# Appendix: Activator enrichment in an evaporating flux

## Conventions and premises

A flux film of fixed area contains an activator A, a solvent S and, where stated, a non-volatile constituent N. The symbol $n_i$ denotes the amount of constituent $i$ in the liquid per unit film area, and the subscript 0 marks the start. Both $n_{A0}$ and $n_{S0}$ are positive. The following premises hold throughout.

1. The liquid is well mixed, so its surface has the composition of its bulk.
2. The liquid is ideal. The partial pressure of each volatile constituent at the surface is $p_i=x_i p_i^*$, with mole fraction $x_i$ and pure-liquid vapour pressure $p_i^*$ (Raoult's law).
3. The vapour is an ideal gas, and the gas stream arrives free of A and S.
4. The molar flux out of the film is $J_i=k_i\,p_i/(R_gT)$. This relation defines the effective mass-transfer coefficient $k_i$, which is constant.
5. The temperature $T$ is constant, and A and S neither react nor associate.

The remaining fractions are written $s=n_S/n_{S0}$ and $a=n_A/n_{A0}$.

## Problem 1. Two evaporation rates and their ratio

The film contains A, S and N. Find the rates at which A and S leave, and show that their fractional loss rates stand in a constant ratio.

**Solution.** Premises 2 to 4 give

$$\frac{dn_i}{dt}=-K_i x_i,\qquad K_i=\frac{k_i p_i^*}{R_gT},\qquad x_i=\frac{n_i}{n_A+n_S+n_N}.$$

The constant $K_i$ is the molar flux from pure liquid $i$. Division by $n_i$ yields the fractional loss rate

$$-\frac{1}{n_i}\frac{dn_i}{dt}=\frac{K_i}{n_A+n_S+n_N}.$$

The denominator is the same for A and S, so it cancels in the ratio of the two fractional rates:

$$r\equiv\frac{K_A}{K_S}=\frac{k_A\,p_A^*}{k_S\,p_S^*}.$$

The number $r$ is thus the product of a volatility ratio and a ratio of mass-transfer coefficients. It is positive when both constituents are volatile. The amount of N affects both rates equally and leaves $r$ unchanged.

## Problem 2. The Rayleigh law

Eliminate time from the two rate equations and find the activator left when a fraction $s$ of the solvent is left.

**Solution.** Dividing the rate equation of A by that of S gives

$$\frac{dn_A}{dn_S}=r\,\frac{n_A}{n_S}.$$

The variables separate:

$$\int_{n_{A0}}^{n_A}\frac{dn'}{n'}=r\int_{n_{S0}}^{n_S}\frac{dn'}{n'}
\quad\Longrightarrow\quad \ln a=r\ln s .$$

Hence

$$\boxed{\frac{n_A}{n_{A0}}=\left(\frac{n_S}{n_{S0}}\right)^{r}},\qquad a=s^r .$$

Suppose the gas flow changes with time so that $k_A$ and $k_S$ are multiplied by the same positive factor. This factor cancels in $dn_A/dn_S$. The path $a(s)$ therefore stays the same, while the speed along it changes.

## Problem 3. When does the activator-to-solvent ratio rise?

Let $\rho=n_A/n_S$. Find $\rho$ as a function of $s$, determine the sign of its change, and find the solvent fraction at which $\rho$ has doubled.

**Solution.** Dividing $n_A=n_{A0}s^r$ by $n_S=n_{S0}s$ gives

$$\frac{\rho}{\rho_0}=s^{\,r-1},\qquad \frac{d\ln\rho}{d\ln s}=r-1 .$$

During evaporation $s$ falls from 1 towards 0, so $d\ln s<0$. Three cases follow:

- for $r<1$ the ratio $\rho$ rises;
- for $r=1$ it stays at $\rho_0$;
- for $r>1$ it falls.

The ratio rises for $r<1$ because the solvent has the larger fractional loss rate. The amount of activator still falls, since $a=s^r<1$ for $r>0$ and $s<1$. Enrichment is thus a gain relative to the solvent and a loss in absolute amount.

In the limit $r\to0$, which describes a non-volatile activator, the enrichment becomes $1/s$. For $0<r<1$ and $s<1$ it lies between 1 and $1/s$.

Setting $s^{r-1}=2$ gives the solvent fraction at doubling,

$$s_2=2^{-1/(1-r)}\qquad(0<r<1).$$

As $r$ approaches 1 from below, $s_2$ tends to 0, and doubling requires the loss of nearly all solvent.

## Problem 4. The vapour carried away

All vapour released between the start and the state $s$ is collected. Compare its activator-to-solvent ratio with that of the initial liquid for $0<r<1$.

**Solution.** At each instant the vapour leaves with the molar ratio $dn_A/dn_S=r\rho=r\rho_0 s^{r-1}$. The mean over the solvent released is

$$\bar\rho_v=\frac{1}{1-s}\int_s^1 r\rho_0u^{r-1}\,du=\rho_0\,\frac{1-s^r}{1-s}.$$

At the start, $s\to1$, the quotient tends to the derivative of $s^r$ at $s=1$, so $\bar\rho_v\to r\rho_0$. For $0<r<1$ and $0<s<1$ one has $s^r>s$, hence $\bar\rho_v<\rho_0$. The collected vapour is poorer in activator than the initial liquid, which balances the richer residue. As $s\to0$ the collected ratio tends to $\rho_0$, because the whole volatile content has then been collected.

## Problem 5. From a weighed film to its composition

Now $n_N=0$. The film starts with activator mass fraction $w_0$, where $0<w_0<1$, and has lost a fraction $f$ of its mass. Find the equation for $s$, show that it has one solution, and give the activator mass fraction $w$.

**Solution.** The mass of each constituent is proportional to its amount. The remaining mass relative to the initial mass is therefore

$$1-f=(1-w_0)\,s+w_0\,s^r .$$

For $r>0$ the right side increases strictly from 0 at $s=0$ to 1 at $s=1$. Each $f$ between 0 and 1 thus fixes one value of $s$. The activator mass fraction is its remaining mass divided by the remaining total:

$$w=\frac{w_0s^r}{(1-w_0)s+w_0s^r}=\frac{w_0s^r}{1-f}.$$

Differentiation gives

$$\frac{dw}{d\ln s}=(r-1)\,w(1-w).$$

Since $w(1-w)>0$, the mass fraction rises during evaporation when $r<1$. The criterion of Problem 3 thus holds for the mass fraction as well as for the molar ratio.

## Problem 6. The time needed

With $n_N=0$, find the time at which the film reaches the state $s$, and the time at which it is dry.

**Solution.** The rate equations of Problem 1 can be written $-dn_i/K_i=x_i\,dt$. Adding them and using $x_A+x_S=1$ gives

$$-\frac{dn_A}{K_A}-\frac{dn_S}{K_S}=dt .$$

Both terms on the left integrate directly:

$$t=\frac{n_{S0}(1-s)}{K_S}+\frac{n_{A0}(1-s^r)}{K_A}.$$

The drying time follows from $s\to0$:

$$t_{dry}=\frac{n_{S0}}{K_S}+\frac{n_{A0}}{K_A}.$$

It equals the sum of the times that the two constituents would need as separate pure films on the same area.

The activator leaves at the rate $K_Ax_A$, with $x_A=\rho/(1+\rho)$. For $0<r<1$ the ratio $\rho$ grows, so this rate grows during drying. As $s\to0$, $\rho\to\infty$ and $x_A\to1$: the last liquid approaches pure activator.

## Problem 7. Formic acid in a volatile alcohol

A model flux of formic acid in 2-propanol is held at 333.15 K under a stream of vapour-free nitrogen. The initial film has a mass of 20 g/m² and an acid mass fraction of 0.05. The molecular masses are 46.03 u for the acid and 60.10 u for the alcohol.

The model uses these assumed parameters:

- vapour pressures $p_A^*$ = 20 kPa and $p_S^*$ = 40 kPa;
- mass-transfer coefficients $k_A$ = 5.5 mm/s and $k_S$ = 5 mm/s.

Premises 1 to 5 apply, and the film has no non-volatile constituent. Find the enrichment, the acid left and the elapsed time when the film has lost the mass fractions 0.5, 0.8 and 0.95.

**Solution.** The ratio from Problem 1 is

$$r=\frac{k_Ap_A^*}{k_Sp_S^*},$$

with the value 0.550. It is below 1, so the acid-to-alcohol ratio rises. By Problem 3 this ratio has doubled when the alcohol has fallen to a fraction 0.214 of its initial amount.

The initial amounts per area follow from the masses. They are $n_{A0}$ = 0.0217 mol/m² and $n_{S0}$ = 0.316 mol/m². The pure-liquid fluxes are $K_A$ = 0.0397 mol/(m² s) and $K_S$ = 0.0722 mol/(m² s).

For each mass loss $f$, the equation of Problem 5 is solved numerically for $s$. The remaining columns then follow from $a=s^r$, $\rho/\rho_0=s^{r-1}$, $w=w_0s^r/(1-f)$ and the time formula of Problem 6.

| Mass fraction lost, $f$ | Alcohol left, $s$ | Acid left, $a$ | Enrichment, $\rho/\rho_0$ | Acid mass fraction, $w$ | Time in s |
|---|---|---|---|---|---|
| 0.5 | 0.491 | 0.676 | 1.38 | 0.0676 | 2.41 |
| 0.8 | 0.189 | 0.401 | 2.11 | 0.100 | 3.88 |
| 0.95 | 0.0433 | 0.178 | 4.11 | 0.178 | 4.64 |

The film is dry after 4.93 s.

The middle row shows both sides of the result. The acid-to-alcohol ratio has grown by a factor of 2.11, yet more than half of the acid has left. The acid remaining on the surface is 0.401 g/m², compared with 1 g/m² at the start. The vapour collected up to this point has an acid-to-alcohol ratio of 0.740 times the initial liquid ratio, in line with Problem 4.

The mass fraction lost, $f$, is the horizontal axis of the figure, which shows the enrichment, the acid left and the alcohol left on a logarithmic scale for fixed $w_0$ = 0.05 and $r$ = 0.550. The enrichment rises throughout, although the acid left falls. The alcohol left falls faster still, so its curve lies below that of the acid.

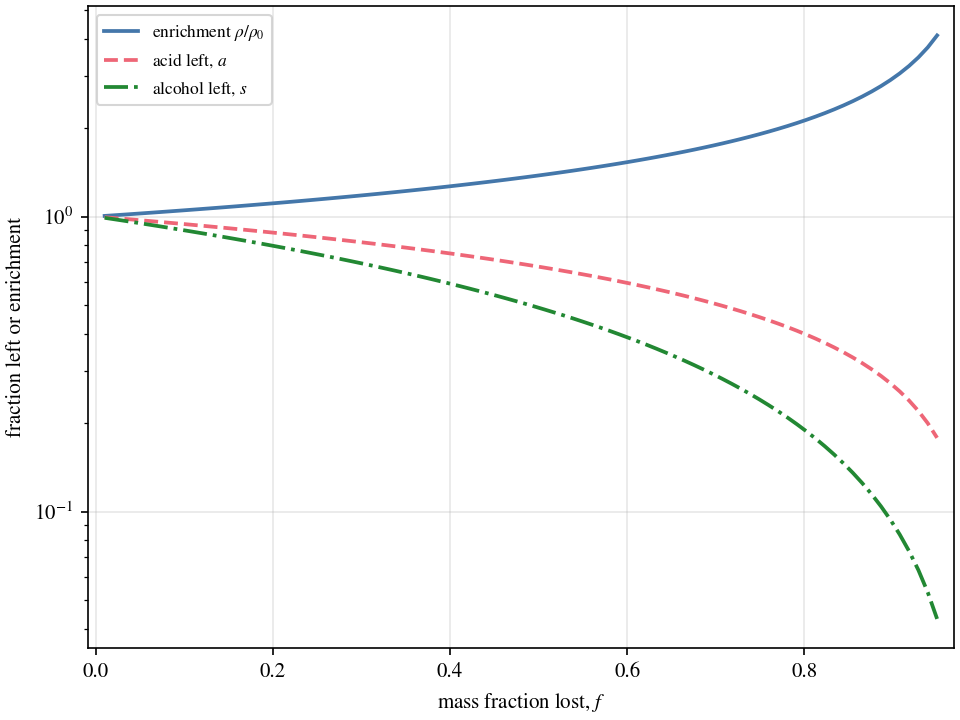

In this model the acid mass fraction rises with time while the acid amount per area falls. These numbers belong to the model with its assumed vapour pressures and mass-transfer coefficients. For other parameters that meet the premises, the same steps apply with the new value of $r$.